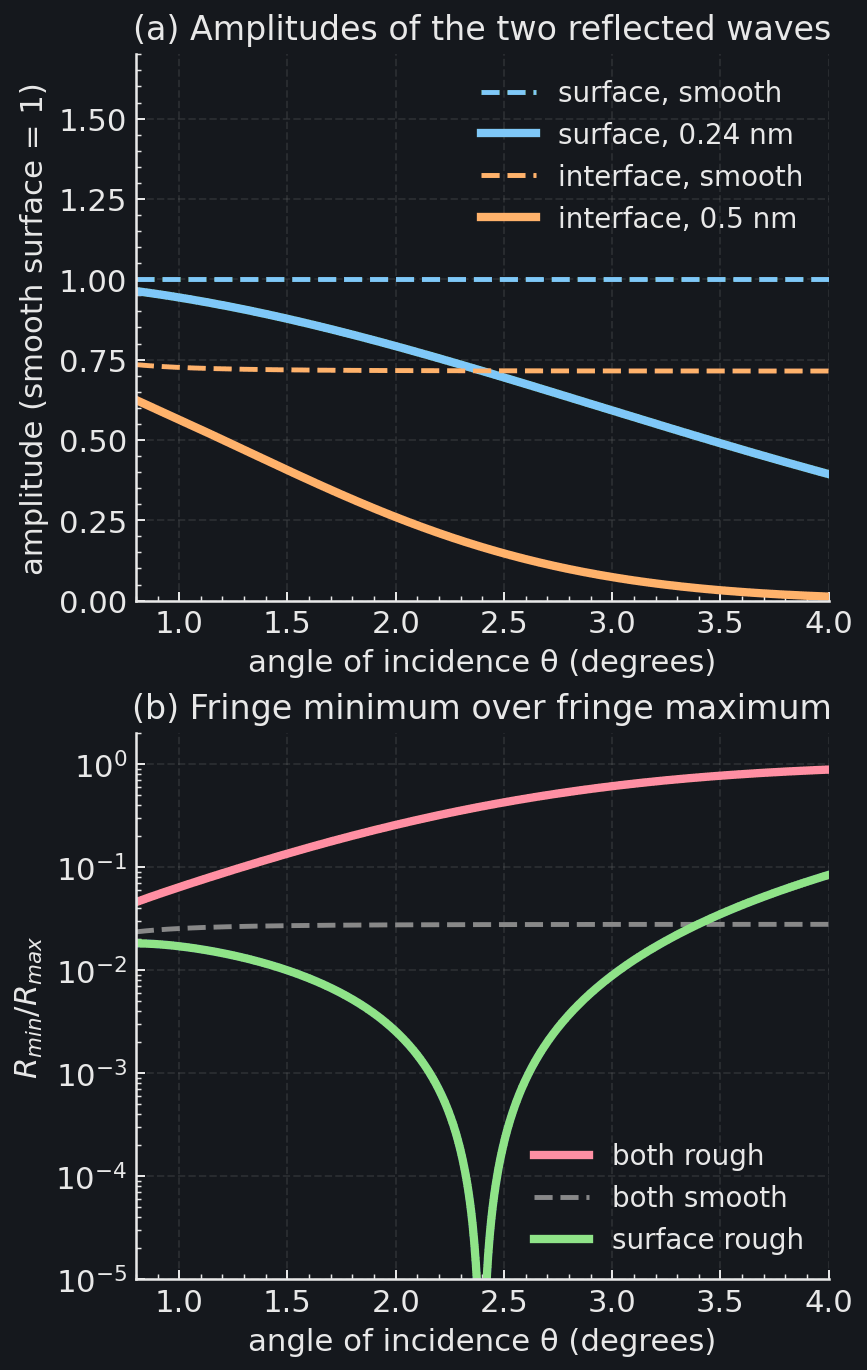

The curves are calculated for X-rays (Cu Kα) reflected from a thin film on silicon, resembling a porous low-k film. Roughness damps each reflected amplitude by $e^{-q^2\sigma^2/2}$, with $q\propto\sin\theta$ and $\sigma$ the roughness of that boundary.

**Task.** The green curve in (b) meets the dashed grey one at a single angle, to the right of its dip. From the shapes alone, name the stronger wave on each side of the dip, then identify the surface amplitude at that meeting point.

**Reasoning.** A fringe minimum vanishes when two opposed waves have equal amplitude. For green, only the surface is rough, so follow solid blue and dashed orange in (a): they cross directly above the dip. The surface wave is stronger to the left, the interface wave to the right.

Away from total reflection, fringe depth depends almost solely on the amplitude ratio, and inverting that ratio changes nothing. Green therefore returns to grey when the smooth ratio, $r\approx0.71$, has been turned upside down: the surface amplitude is $r^2\approx0.5$. Damping to $r^2$ takes twice the exponent needed for $r$, hence $\sqrt2$ times the $\sin\theta$. Check this with the two angles in (b).

Pink has no dip: the weaker wave is damped faster, so the solid curves in (a) never meet.

Cost: the run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
